\section*{Nearest-neighbour hopping as an assumption of the automaton MPO}

\textbf{Setting.} Take an open chain with real nonzero $t,t',V$ and
\begin{equation}
\begin{aligned}
H={}&\sum_j U n_{j\uparrow}n_{j\downarrow}+V\sum_j n_jn_{j+1}\\
&-\sum_{j\sigma}\left(t\,c^\dagger_{j\sigma}c_{j+1,\sigma}+t'c^\dagger_{j\sigma}c_{j+2,\sigma}+\mathrm{h.c.}\right).
\end{aligned}
\end{equation}

\textbf{Statement.} Consider a cut with at least two sites on each side.
\begin{enumerate}
\item The minimal bond dimension is 7 for $t'=0$ and 11 for $t'\neq0$.
\item The four added channels each carry the singular value
\begin{equation}
\sigma_-=\tfrac12\left(\sqrt{t^2+4t'^2}-|t|\right)=\frac{t'^2}{|t|}+O(t'^4).
\label{eq:sigma}
\end{equation}
\item If $V$ is replaced by $\sum_{\nu=1}^m v_\nu\lambda_\nu^{j-i-1}$ for all pairs $i<j$, an automaton with $6+m$ states suffices for $t'=0$, and one with $10+m$ for $t'\neq0$.
\end{enumerate}

\textbf{Where the assumption enters.} Let $P=(-1)^{n}$ be the site parity and $a_\sigma$ the fermion operators of one site. The Jordan--Wigner form $c_{j\sigma}=P_1\cdots P_{j-1}a_{j\sigma}$ gives, for $i<j$,
\begin{equation}
c^\dagger_{i\sigma}c_{j\sigma}=(a^\dagger_\sigma P)_i\,P_{i+1}\cdots P_{j-1}\,(a_\sigma)_j .
\end{equation}
Collect the opening operators in the row $X=(a^\dagger_\uparrow P,\,Pa_\uparrow,\,a^\dagger_\downarrow P,\,Pa_\downarrow)$ and the closing ones in the column $Y=(a_\uparrow,a^\dagger_\uparrow,a_\downarrow,a^\dagger_\downarrow)^T$. With block sizes $1,4,4,1,1$,
\begin{equation}
W=\begin{pmatrix}
1&X&0&n&Un_\uparrow n_\downarrow\\
0&0&P\,1_4&0&-tY\\
0&0&0&0&-t'Y\\
0&0&0&0&Vn\\
0&0&0&0&1
\end{pmatrix},
\end{equation}
and $H$ is the upper right entry of $W_1W_2\cdots W_L$. Nearest-neighbour hopping closes every string one site after it opens, so the third block is absent and 7 states remain. A longer hop needs the entry $P\,1_4$, which stores the string for one more site.

For item 3, channel $\nu$ has the entries $n$ (open), $\lambda_\nu 1$ (continue) and $v_\nu n$ (close). The coupling $V$ is the case $m=1$, $\lambda_1=0$, with $0^0=1$.

\textbf{Proof of minimality.} An MPO of bond dimension $D$ writes $H$ as $D$ products across the cut, so $D$ is at least the operator Schmidt rank. Cut between $k$ and $k+1$. The terms that transfer no particle are $H_L\otimes1+1\otimes H_R+Vn_k\otimes n_{k+1}$. They have rank 3, since $H_L$ and $H_R$ contain hopping while $1$ and $n$ are diagonal in the occupation basis. Each of the four transfer sectors (spin, direction) has the coefficient matrix
\begin{equation}
M=\begin{pmatrix}-t'&0\\-t&-t'\end{pmatrix},
\end{equation}
with rows for sites $k-1,k$ and columns for $k+1,k+2$. Its rank is 2, or 1 if $t'=0$. The sectors are linearly independent, so the ranks add to $3+4\cdot2=11$, or $3+4=7$.

\textbf{Proof of \eqref{eq:sigma}.} The operators labelling the rows of $M$ are orthogonal under the trace and have equal norms, as do those labelling the columns. The Schmidt values are therefore the singular values of $M$, up to a common factor. From $\sigma_+\sigma_-=|\det M|=t'^2$ and $\sigma_+^2+\sigma_-^2=t^2+2t'^2$ follows $\sigma_+-\sigma_-=|t|$, hence \eqref{eq:sigma}.

\textbf{Size.} For assumed model values $t=1.0$ eV and $t'=0.2$ eV, $\sigma_-=0.0385$ eV and $\sigma_+=1.04$ eV. Keeping one channel per sector restores dimension 7 at this cut. By the Eckart--Young theorem, the smallest relative error of the hopping across the cut, in the Frobenius norm, is then
\begin{equation}
\frac{\sigma_-}{\sqrt{t^2+2t'^2}}=0.0371.
\end{equation}
Deleting $t'$ instead gives $\sqrt2\,|t'|/\sqrt{t^2+2t'^2}=0.272$. The first error is of second order in $t'/t$, the other of first order.

Keeping the best channel per sector gives the smaller error throughout the plotted range, and its advantage grows as $t'$ decreases: towards small $t'$ the two curves approach straight lines of slope 2 and 1. Plotted on logarithmic axes are the relative errors of both truncations against $t'$, with $t=1.0$ eV held fixed.

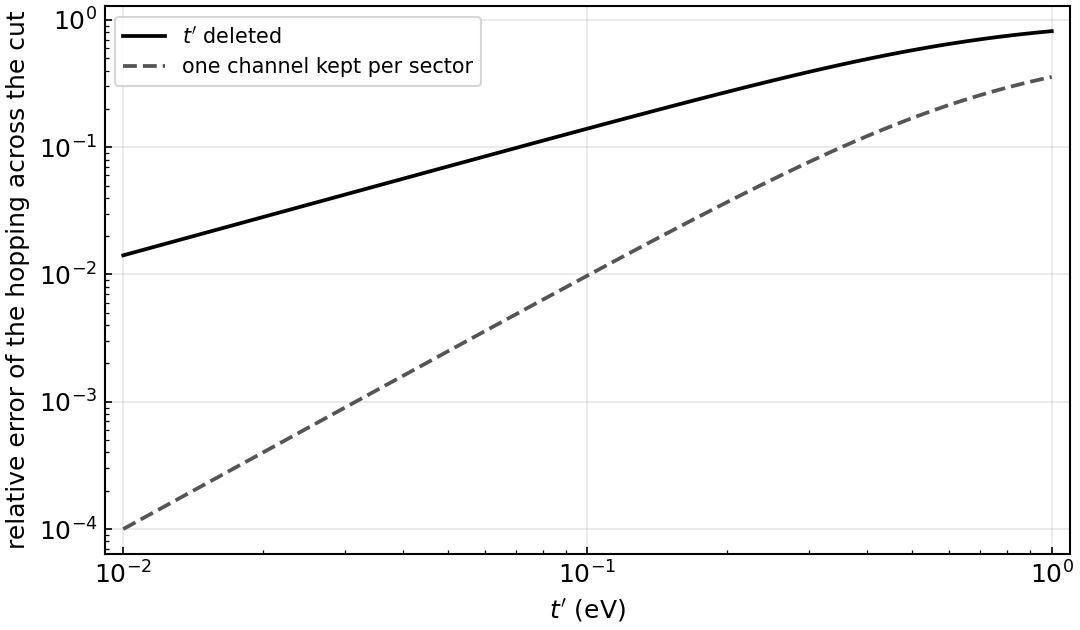

